Dynamical mean-field equations from the local Φ functional

1. Model and premises

Set ħ = k_B = 1. Two species of spinless fermions, σ = c and f, occupy a Bethe lattice, the infinite tree in which each site has z neighbours. The Hamiltonian, with the chemical potentials included, is

H = −∑_σ t_σ ∑_⟨ij⟩ (ψ†_iσ ψ_jσ + ψ†_jσ ψ_iσ) − ∑_iσ μ_σ n_iσ + U ∑_i n_ic n_if.   (1)

Each bond ⟨ij⟩ is counted once, n_iσ = ψ†_iσ ψ_iσ and U > 0. Equal hoppings define the Hubbard model, and t_f = 0 defines the Falicov-Kimball model. We drop the species index from equations that hold for each species.

The hopping matrix h has the entry −t on every bond. Its local density of states D(ε) = ⟨i|δ(ε − h)|i⟩ has the second moment (h²)_ii = zt². We scale t = t*/√z, which holds this moment at t*² as z grows.

The Green's function is G_ij(τ) = −⟨T_τ ψ_i(τ) ψ†_j(0)⟩, with T_τ the ordering in imaginary time. At temperature T its Matsubara frequencies are ω_n = (2n + 1)πT, and for U = 0 its inverse is G_free⁻¹ = iω_n + μ − h. The symbol Tr stands for T ∑_n exp(iω_n 0⁺) together with the trace over sites and species.

The derivation rests on four premises.

P1. The quantities t*, U, μ and T stay fixed as z → ∞.

P2. The state is homogeneous, so all sites are equivalent and there is no sublattice order. No propagator is anomalous or mixes c with f.

P3. For sites d bonds apart, G_ij = O(z^(−d/2)). Section 6 confirms that the solution has this property.

P4. The limit z → ∞ is taken term by term, in the diagram expansion and in the sums over distances. The resulting equations are continued to finite U, with the lattice and the single-site problem of section 5 on the same branch of the self-energy functional Σ[G].

2. The stationary functional

By the Luttinger-Ward theorem, the grand potential is the stationary value of

Ω[G] = Φ[G] + Tr ln(−G) − Tr(G_free⁻¹ G − 1).   (2)

Here Φ is the sum of closed skeleton diagrams built from full propagators G and vertices U. A skeleton diagram is connected and stays connected when any one or two lines are cut. The variation of Φ defines the self-energy:

δΦ = Tr(Σ δG), that is, Σ_ij(iω_n) = (1/T) δΦ/δG_ji(iω_n).   (3)

Since δ Tr ln(−G) = Tr(G⁻¹ δG), the variation of (2) is δΩ = Tr[(Σ + G⁻¹ − G_free⁻¹) δG]. It vanishes for arbitrary δG when

(iω_n + μ − h − Σ) G = 1,   (4)

which is the Dyson equation, a matrix equation in the site indices.

3. Φ becomes a sum over sites

Each vertex sits on one site and has two incoming and two outgoing lines. Divide the vertices of a skeleton diagram into two non-empty groups. As many lines enter a group as leave it, so the number of lines joining the groups is even. It is not zero, because the diagram is connected, and it is not two, because the diagram is a skeleton. At least four lines therefore join the groups.

To find the contribution per site, fix one vertex on site i and place the others anywhere. Let m be the number of bonds in the smallest subtree that contains all the sites used. Removing any of these bonds divides the vertices into two non-empty groups, so at least four lines have their ends on opposite sides of it.

By P3, a line carries a factor z^(−1/2) for every bond on the path between its ends. The product of all lines is thus O(z^(−2m)). A subtree of given shape can be laid on the lattice in O(z^m) ways, because each bond offers at most z choices. All placements of that shape together contribute

O(z^m) × O(z^(−2m)) = O(z^(−m)).

Every term with m ≥ 1 vanishes as z → ∞. The terms with m = 0 have all their vertices on one site, and so

Φ[G] = ∑_i Φ_imp[G_ii].   (5)

The functional Φ_imp is the sum of the skeleton diagrams of a single site with interaction U n_c n_f. It depends on the local propagators of both species.

4. Local self-energy and lattice Green's function

Differentiating with respect to a small off-site G_ji removes a small factor, so the self-energy needs its own count. A diagram for Σ_ij is a diagram of Φ with one line between i and j removed. Each of the d bonds between i and j is still crossed by at least three lines, and each further bond of the subtree costs 1/z as before. Hence Σ_ij = O(z^(−3d/2)), and the diagrams for Σ_ii that leave site i are O(1/z).

Now consider the term ∑_j Σ_ij G_jk in (4), with i and k a distance ℓ apart. Let the path from i to j share p bonds with the path from i to k and then branch off for q bonds. There are O(z^q) such sites j, each at distance p + q from i and ℓ − p + q from k. Their total is of order z to the power

q − 3(p + q)/2 − (ℓ − p + q)/2 = −ℓ/2 − (p + q).

The terms (iω_n + μ)G_ik and (hG)_ik are O(z^(−ℓ/2)). For j ≠ i we have p + q ≥ 1, so the off-site self-energy is smaller by at least 1/z and drops out of (4).

By P2 all sites have the same G_ii, which we call G_loc. Equations (3) and (5) then give

Σ_ij = δ_ij Σ,   Σ = Σ_imp[G_loc] = (1/T) δΦ_imp/δG_loc.   (6)

With ζ = iω_n + μ − Σ, the Dyson equation reads G = (ζ − h)⁻¹. The spectral decomposition of h turns its diagonal element into

G_loc(iω_n) = ∫ dε D(ε)/[iω_n + μ − ε − Σ(iω_n)].   (7)

5. The impurity problem

To evaluate Σ_imp, introduce a single site, the impurity, with a bare propagator G₀ that is still to be chosen. In Grassmann fields ψ and ψ*, with times running from 0 to 1/T, its action is

S = −∑_σ ∫∫ dτ dτ′ ψ*_σ(τ) G₀,σ⁻¹(τ − τ′) ψ_σ(τ′) + U ∫ dτ n_c(τ) n_f(τ).   (8)

Skeleton diagrams are built from the full propagator and the vertex, so they make no reference to G₀. The Φ functional of (8) is therefore the Φ_imp of (5), and the stationarity argument of section 2 gives

G_imp⁻¹ = G₀⁻¹ − Σ_imp[G_imp].   (9)

Choose

G₀⁻¹ = G_loc⁻¹ + Σ.   (10)

By (6), G_imp = G_loc then solves (9), and by P4 it is the solution that belongs to the action (8). The impurity thus has the same local Green's function and the same self-energy as the lattice.

Equations (7), (8) and (10) are the dynamical mean-field equations. A trial Σ gives G_loc through (7) and G₀ through (10). Solving (8) gives G_imp and a new self-energy G₀⁻¹ − G_imp⁻¹. At a fixed point of this cycle G_imp = G_loc, and both (6) and (7) hold.

We define the hybridisation function Δ by G₀⁻¹ = iω_n + μ − Δ.

6. Closure on the Bethe lattice

Removing a site splits the tree into z disconnected branches. Let g be the diagonal element of (ζ − h)⁻¹ for one isolated branch, taken at the site where it was attached. Removing that site in turn leaves z − 1 branches of the same kind. Block inversion of ζ − h gives

G_loc = 1/(ζ − zt²g),   g = 1/[ζ − (z − 1)t²g],   G_ij = (−tg)^d G_loc.   (11)

The last relation follows because each step away from i enters a new branch and multiplies the propagator by −tg. Since g stays finite and t = t*/√z, it confirms P3.

As z → ∞, both zt² and (z − 1)t² equal t*². Then g = G_loc and

G_loc⁻¹ = ζ − t*² G_loc.   (12)

The root that behaves as 1/ζ at large |ζ| is G_loc = [ζ − √(ζ² − 4t*²)]/(2t*²). By (7), the value of −Im G_loc/π at ζ = ε + i0⁺ is the density of states:

D(ε) = √(4t*² − ε²)/(2πt*²) for |ε| ≤ 2t*, and zero outside.   (13)

Inserting (12) in (10) cancels the self-energy and leaves G₀⁻¹ = iω_n + μ − t*² G_loc. The self-consistency condition is therefore

Δ(iω_n) = t*² G_loc(iω_n).   (14)

7. The Falicov-Kimball model at half filling

For t_f = 0, equation (14) gives Δ_f = 0, so the impurity conserves n_f. From here on t*, G₀, Σ and G = G_loc refer to the c particles. In each of the sectors n_f = 0 and n_f = 1 their action is quadratic, with the level shifted by U in the second. With w = ⟨n_f⟩,

G = (1 − w)/G₀⁻¹ + w/(G₀⁻¹ − U).   (15)

Set μ_c = μ_f = u, where u = U/2. The on-site terms of (1) become U(n_c − 1/2)(n_f − 1/2) plus a constant. The Hamiltonian is then invariant under ψ_iσ → ±ψ†_iσ, with the sign alternating between neighbours. We take the solution that shares this particle-hole symmetry, so w = 1/2.

Writing a = iω_n − Δ, we have G₀⁻¹ = a + u. Equations (15) and (10) give

G = a/(a² − u²),   Σ = u + u²/a.   (16)

Continue iω_n to a frequency ω in the upper half-plane. The closure (14) becomes a = ω − t*²G, or

ω = a + t*² a/(a² − u²).   (17)

This is a cubic equation for a that does not contain T. The Lehmann representation requires Im G < 0 for Im ω > 0, so the physical root has Im a > Im ω. On the real axis the spectral function is A(ω) = −Im G/π = Im a/(πt*²).

8. Opening of the gap

Particle-hole symmetry makes A even, so G is imaginary on the imaginary axis. Put ω = iy and a = ib with b > y > 0. Equation (17) becomes

(1 − y/b)(b² + u²) = t*².   (18)

The left side rises monotonically from zero to infinity as b increases from y, so the physical root is unique. Now let y → 0. For u < t* the root tends to √(t*² − u²), and for u ≥ t* it tends to zero. Hence

A(0) = √(4t*² − U²)/(2πt*²) for U < 2t*,   A(0) = 0 for U ≥ 2t*.   (19)

For u > t*, equation (18) also gives y/b → 1 − t*²/u². By (16) the self-energy then has a pole at zero frequency, Σ − u → (u² − t*²)/ω.

The band edges are the real frequencies at which two real roots of (17) merge, so that dω/da = 0. This condition reads (a² − u²)² = t*²(a² + u²). With R = √(t*² + 2U²), its solutions are a² = (R ± t*)(R ± 3t*)/8. Substitution in (17) gives

ω_±² = (R ± 3t*)³/[8(R ± t*)].   (20)

The upper sign gives the outer edges ±ω₊, beyond which all three roots are real and A = 0. The lower sign gives a real, non-zero a when R > 3t*, that is, when U > 2t*. In that case the curve ω(a) between its poles at a = ±u falls, rises from −ω₋ to ω₋, and falls again. All three roots are then real for |ω| < ω₋, and A vanishes there.

At the remaining non-zero frequencies inside the outer edges, the single real root lies on a falling part of the curve. A small positive Im ω would give it Im a < 0, so it is unphysical. The physical root is the complex one with Im a > 0, and A > 0 there.

The gap of the homogeneous solution therefore opens at U = 2t*, and above that value its width is

E_g = 2ω₋ = √[(R − 3t*)³/(2(R − t*))].   (21)

To first order in U − 2t* we have R − 3t* = (4/3)(U − 2t*). The leading behaviour at the threshold is thus E_g = 4t*[(U − 2t*)/(3t*)]^(3/2).

9. Numerical illustration

Take t* as the unit of energy, three assumed model values of U, and T = 0.1 t*. The lowest positive Matsubara frequency is ω₀ = πT = 0.314 t*. Solving (18) at y = ω₀ gives b, and (16) gives −Im G = b/(b² + u²) and −Im Σ = u²/b. The spectral quantities follow from (19) to (21).

U/t* | t*A(0) | E_g/t* | ω₊/t* | −t* Im G(iω₀) | −Im Σ(iω₀)/t*
1 | 0.276 | 0 | 2.20 | 0.764 | 0.232
2 | 0 | 0 | 2.60 | 0.488 | 1.25
3 | 0 | 0.611 | 3.05 | 0.207 | 4.32

For U = 3 t*, the impurity formula (16) gives −t* Im G(iω₀) = 0.206532. Inserting the same self-energy in the lattice integral (7), with the density of states (13), gives 0.206532, so the solution is a fixed point of the cycle in section 5. Its spectrum consists of two bands, with |ω| between 0.306 t* and 3.05 t*. Integrating A(ω) over both bands gives a total weight of 1.0000, shared equally between them on the two sides of a gap of 0.611 t*.

The frequency ω runs upward from zero in the plot, which shows one half of the even function A(ω), obtained from the physical root of (17) for the three values of U at fixed t*. As ω → 0, the spectrum tends to t*A(0) = 0.276 for U = 1 t* and falls steeply to zero at the threshold U = 2 t*. For U = 3 t* it vanishes up to ω₋ = 0.306 t*, half the width of the gap, and the upper band lies between the marked edges ω₋ and ω₊.

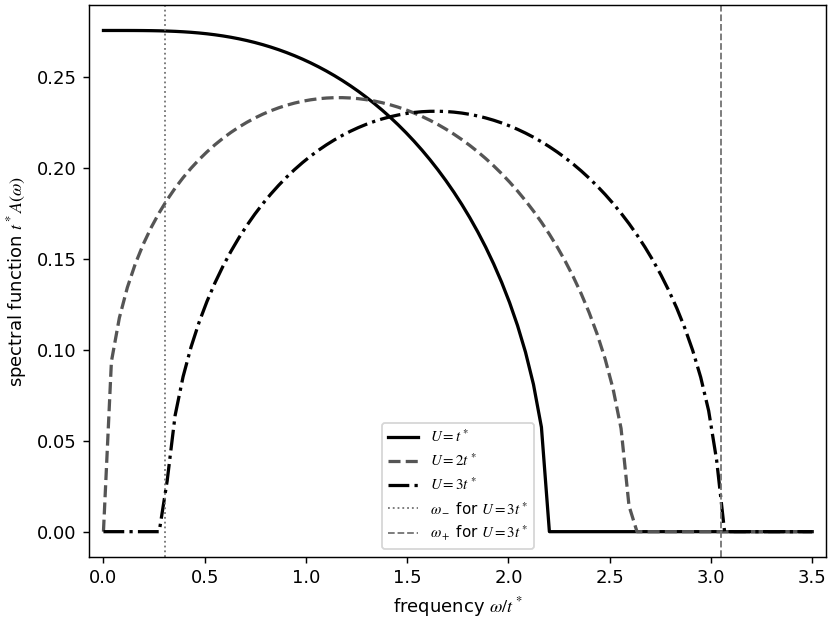

